# Zero-point attraction of a Drude molecule and its image

## Question

A TiCl$_4$ molecule in the gas above a flat high-permittivity oxide is modelled as an isotropic Drude oscillator of angular frequency $\omega_0$ and polarisability volume $a$. The oxide responds instantaneously through its electrons.

(a) Find the image response factor $g$ of the oxide.
(b) Find the energy of the displaced oscillator in the field of its image, to second order in the displacement.
(c) Find the normal frequencies and the interaction energy $V(z)$.
(d) Find the force and show that it is attractive.
(e) Obtain the long-range law and bound the deviation from it.
(f) Find the height at which the model ceases to have a ground state.
(g) Evaluate the results at $z=$ 4 Å, with the assumed model parameters $a=$ 15 Å$^3$, $\hbar\omega_0=$ 12 eV and electronic relative permittivity $\varepsilon=$ 5.

## Premises and conventions

1. The oxide fills the half-space below a sharp plane, and vacuum lies above it. The height $z>0$ is measured from this plane to the centre of the molecule.
2. The oxide is linear and isotropic, with a real, frequency-independent relative permittivity $\varepsilon>1$. Its ions are held at rest, so $\varepsilon$ is the electronic permittivity. The static permittivity, which includes the displacement of the ions, does not enter.
3. The fields are electrostatic, which requires $z\ll c/\omega_0$.
4. The molecule has no permanent dipole. It consists of a fixed charge $-q$ at height $z$ and a movable charge $q$ of mass $m$, displaced from it by $\mathbf u=(u_x,u_y,u_z)$. A harmonic restoring force $-m\omega_0^2\mathbf u$ represents all forces within the free molecule.
5. The displacement is small compared with $z$, so the interaction with the oxide is kept to second order in $\mathbf u$. This is the point-dipole model.
6. SI units are used, and $V\to0$ as $z\to\infty$.

In a static uniform field $\mathbf E$, the force balance $q\mathbf E=m\omega_0^2\mathbf u$ gives the dipole $q\mathbf u=q^2\mathbf E/(m\omega_0^2)$. The polarisability volume is defined by $q\mathbf u=4\pi\varepsilon_0a\,\mathbf E$, hence

$$\frac{q^2}{4\pi\varepsilon_0}=m\omega_0^2a. \tag{1}$$

## Solution

### (a) Image response factor

Place a charge $Q$ at height $h$. Let $\rho$ be the lateral distance from it and $\zeta$ the vertical coordinate, with $\zeta=0$ on the surface. Try an image charge $-gQ$ at $\zeta=-h$ for the potential in the vacuum, and a charge $Q''$ at $\zeta=h$ for the potential in the oxide:

$$\phi_{\rm vac}=\frac{Q}{4\pi\varepsilon_0}\left[\frac{1}{\sqrt{\rho^2+(\zeta-h)^2}}-\frac{g}{\sqrt{\rho^2+(\zeta+h)^2}}\right],\qquad
\phi_{\rm ox}=\frac{Q''}{4\pi\varepsilon_0}\frac{1}{\sqrt{\rho^2+(\zeta-h)^2}}.$$

Both satisfy the field equations in their own regions and vanish at infinity. Two conditions remain at $\zeta=0$.

- Continuity of the potential gives $Q''=(1-g)Q$.
- Continuity of the normal displacement field, $\partial_\zeta\phi_{\rm vac}=\varepsilon\,\partial_\zeta\phi_{\rm ox}$, gives $(1+g)Q=\varepsilon Q''$.

Eliminating $Q''$ gives $1+g=\varepsilon(1-g)$, so that

$$g=\frac{\varepsilon-1}{\varepsilon+1},\qquad 0<g<1. \tag{2}$$

By the uniqueness theorem of electrostatics, this is the solution.

### (b) Energy in the image field

The charge $-q$ at $(0,0,z)$ has the image $+gq$ at $(0,0,-z)$. The charge $q$ at $(u_x,u_y,z+u_z)$ has the image $-gq$ at $(u_x,u_y,-z-u_z)$.

The image charges are proportional to the charges that induce them. If all molecular charges are scaled by a factor $\lambda$ that rises from 0 to 1, the image potential scales with $\lambda$ too, and the work contains $\int_0^1\lambda\,d\lambda=\tfrac12$. The interaction energy is therefore half the sum of each charge times the image potential at its place:

$$U=-\frac{gq^2}{8\pi\varepsilon_0}\left[\frac1{2z}+\frac1{2(z+u_z)}-\frac{2}{\sqrt{(2z+u_z)^2+u_\parallel^2}}\right],\qquad u_\parallel^2=u_x^2+u_y^2. \tag{3}$$

The first two terms are the attraction of each charge to its own image. The third contains the two equal cross terms, whose sign is opposite because the two charges are opposite.

To second order in the displacement,

$$\frac1{2(z+u_z)}=\frac1{2z}-\frac{u_z}{2z^2}+\frac{u_z^2}{2z^3},$$

$$\frac{2}{\sqrt{(2z+u_z)^2+u_\parallel^2}}=\frac1z-\frac{u_z}{2z^2}+\frac{u_z^2}{4z^3}-\frac{u_\parallel^2}{8z^3}.$$

In the bracket of (3) the constants cancel, and so do the linear terms. The quadratic terms leave $u_z^2/(4z^3)+u_\parallel^2/(8z^3)$. With (1),

$$U=-\frac{g\,m\omega_0^2a}{16z^3}\left(u_x^2+u_y^2+2u_z^2\right). \tag{4}$$

### (c) Normal frequencies and interaction energy

Because the response is instantaneous, $U$ depends on the present displacement alone and acts as a potential energy. With $\pi_i$ the momentum conjugate to $u_i$, the Hamiltonian at fixed $z$ is

$$H=\sum_{i=x,y,z}\left(\frac{\pi_i^2}{2m}+\frac12m\omega_0^2u_i^2\right)+U.$$

Equation (4) contains no products of different components, so $H$ separates into three oscillators. Collecting the coefficients of $\tfrac12mu_i^2$ gives one frequency normal to the surface and two equal frequencies parallel to it:

$$\omega_\perp=\omega_0\sqrt{1-\frac{ga}{4z^3}},\qquad
\omega_\parallel=\omega_0\sqrt{1-\frac{ga}{8z^3}}. \tag{5}$$

For $ga/(4z^3)<1$ all three squared frequencies are positive. The ground-state energy is then $\tfrac12\hbar(\omega_\perp+2\omega_\parallel)$. At infinite height it is $\tfrac32\hbar\omega_0$. The difference is the interaction energy:

$$\boxed{V(z)=\frac{\hbar\omega_0}{2}\left[\sqrt{1-\frac{ga}{4z^3}}+2\sqrt{1-\frac{ga}{8z^3}}-3\right]} \tag{6}$$

No expansion in $ga/z^3$ has been made: (6) is the exact ground-state energy shift of the quadratic Hamiltonian.

### (d) Force

Define

$$s=\frac{ga}{4z^3},\qquad V=\frac{\hbar\omega_0}{2}\left[\sqrt{1-s}+2\sqrt{1-s/2}-3\right]. \tag{7}$$

For $0<s<1$ both roots are smaller than 1, so $V<0$. Differentiation gives

$$\frac{dV}{ds}=-\frac{\hbar\omega_0}{4}\left[\frac1{\sqrt{1-s}}+\frac1{\sqrt{1-s/2}}\right],\qquad \frac{ds}{dz}=-\frac{3s}{z}.$$

The force along the outward normal is therefore

$$F=-\frac{dV}{dz}=-\frac{3\hbar\omega_0s}{4z}\left[\frac1{\sqrt{1-s}}+\frac1{\sqrt{1-s/2}}\right]. \tag{8}$$

It is negative for all $0<s<1$: the molecule is drawn towards the oxide.

### (e) Long-range law and its deviation

The binomial series for $0\le x<1$ is

$$\sqrt{1-x}=1-\sum_{n=1}^{\infty}c_nx^n,\qquad c_n=\frac{1}{4^n(2n-1)}\binom{2n}{n}>0.$$

Inserting $x=s$ once and $x=s/2$ twice into (7) gives

$$V=-\frac{\hbar\omega_0}{2}\sum_{n=1}^{\infty}c_n\left(1+2^{1-n}\right)s^n
=-\frac{\hbar\omega_0}{2}\left[s+\frac{3s^2}{16}+\frac{5s^3}{64}+\dots\right]. \tag{9}$$

The first term is the long-range law

$$V_3(z)=-\frac{C_3}{z^3},\qquad C_3=\frac{g\,\hbar\omega_0a}{8}. \tag{10}$$

In terms of height, the next term of (9) is $-3\hbar\omega_0g^2a^2/(512z^6)$.

First-order perturbation theory confirms (10). In the ground state of the free oscillator each component has $\langle u_i^2\rangle=\hbar/(2m\omega_0)$. The weights 1, 1 and 2 in (4) add up to 4, hence

$$\langle U\rangle=-\frac{g\,m\omega_0^2a}{16z^3}\cdot4\cdot\frac{\hbar}{2m\omega_0}=-\frac{g\,\hbar\omega_0a}{8z^3}.$$

The normal motion contributes one half of this energy, and the two parallel motions contribute one quarter each.

The deviation from the long-range law follows from the ratio

$$\frac{V}{V_3}=\frac{3-\sqrt{1-s}-2\sqrt{1-s/2}}{s}.$$

By (9) its power series has positive coefficients and starts with 1, so the ratio rises with $s$. At $s\to1$ it tends to $3-\sqrt2$. Therefore

$$1<\frac{V}{V_3}<3-\sqrt2\qquad(0<s<1). \tag{11}$$

The long-range law underestimates the depth of the model's attraction at every height in this range, by a factor that stays below $3-\sqrt2$.

### (f) Loss of the ground state

As the molecule approaches the oxide, $\omega_\perp$ reaches zero before $\omega_\parallel$ does, since the image term in (5) is twice as large for the normal motion. The condition $s=1$ gives

$$z_c=\left(\frac{ga}{4}\right)^{1/3},\qquad s=\left(\frac{z_c}{z}\right)^3. \tag{12}$$

Three cases follow.

- **$z>z_c$.** The Hamiltonian has a normalisable ground state, and (6) holds within the model. As $z\to z_c$ from above, $V$ tends to the finite value $-\tfrac12\hbar\omega_0(3-\sqrt2)$, while the force (8) grows without bound because of the factor $1/\sqrt{1-s}$.
- **$z=z_c$.** The normal motion is that of a free particle, which has no normalisable ground state.
- **$z<z_c$.** The potential energy of the normal motion is $-\tfrac12m\kappa^2u_z^2$ with $\kappa^2=\omega_0^2(s-1)>0$. A Gaussian wave packet of fixed width centred at $u_z=b$ has an energy that contains $-\tfrac12m\kappa^2b^2$, which decreases without limit as $b$ grows. The Hamiltonian has no lowest energy.

The small-displacement premise is lost before $z_c$ is reached. For $z>z_c$ the mean square normal displacement is

$$\langle u_z^2\rangle=\frac{\hbar}{2m\omega_\perp}=\frac{\hbar}{2m\omega_0\sqrt{1-s}},$$

which diverges as $s\to1$, whereas premise 5 requires it to be small compared with $z^2$. The height $z_c$ thus marks the end of the point-dipole model and is not a predicted adsorption distance.

### (g) Numerical illustration: model TiCl$_4$ on a model high-permittivity oxide

The three parameters assumed in the question are used, so the values below belong to the model.

**Image factor.** From (2), $g=$ 0.667.

**Critical height.** From (12), $z_c=$ 1.36 Å. The chosen height $z=$ 4 Å lies above it.

**Electrostatic premise.** The length $c/\omega_0$ is 164 Å, more than ten times $z$.

**Frequencies.** From (7), $s=$ 0.0391. Equation (5) then gives $\omega_\perp/\omega_0=$ 0.9803 and $\omega_\parallel/\omega_0=$ 0.9902.

**Energy and force.**

| Quantity | Equation | Value |
|---|---|---|
| Interaction energy $V$ | (6) | −236.1 meV |
| Long-range law $V_3$ | (10) | −234.4 meV |
| Coefficient $C_3$ | (10) | 15 eV Å$^3$ |
| Force $F$ | (8) | −178 meV/Å |

The ratio $V/V_3$ is 1.0074, within the bounds (11). At this height the model molecule is attracted to the oxide with an energy of **0.236 eV**, and the terms beyond the inverse-cube law supply 1.7 meV of it.

The height $z$ is varied in the plot of the full energy (6) and the long-range law (10), with $a=$ 15 Å$^3$, $\hbar\omega_0=$ 12 eV and $\varepsilon=$ 5 held fixed. The two curves nearly coincide at the larger heights and separate towards the oxide, where the full energy lies deeper. All heights shown lie above $z_c=$ 1.36 Å.

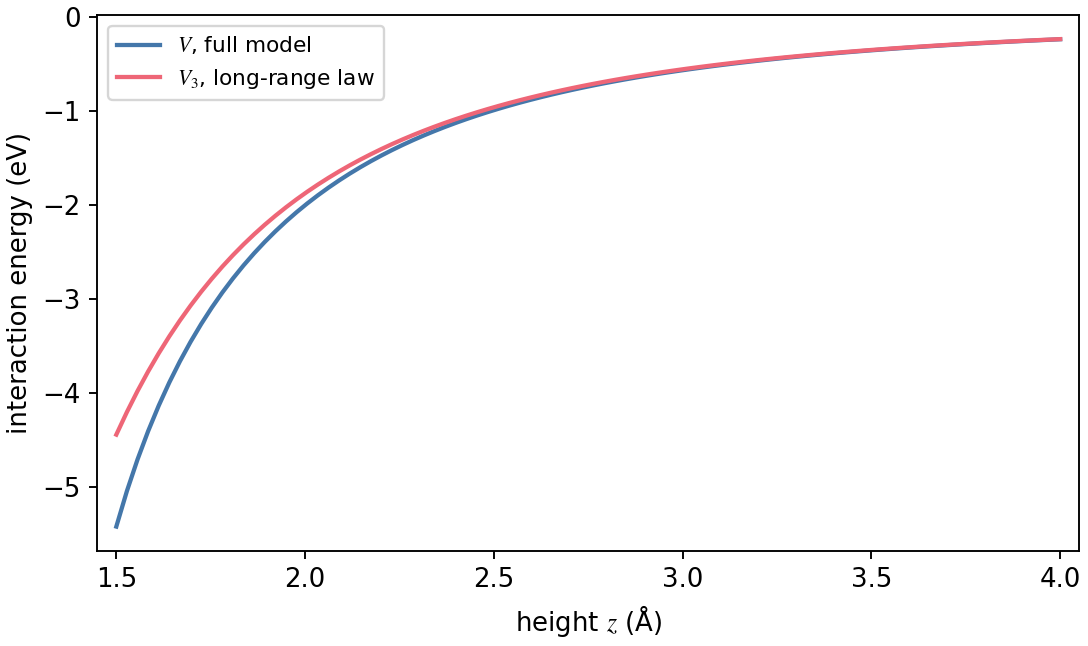

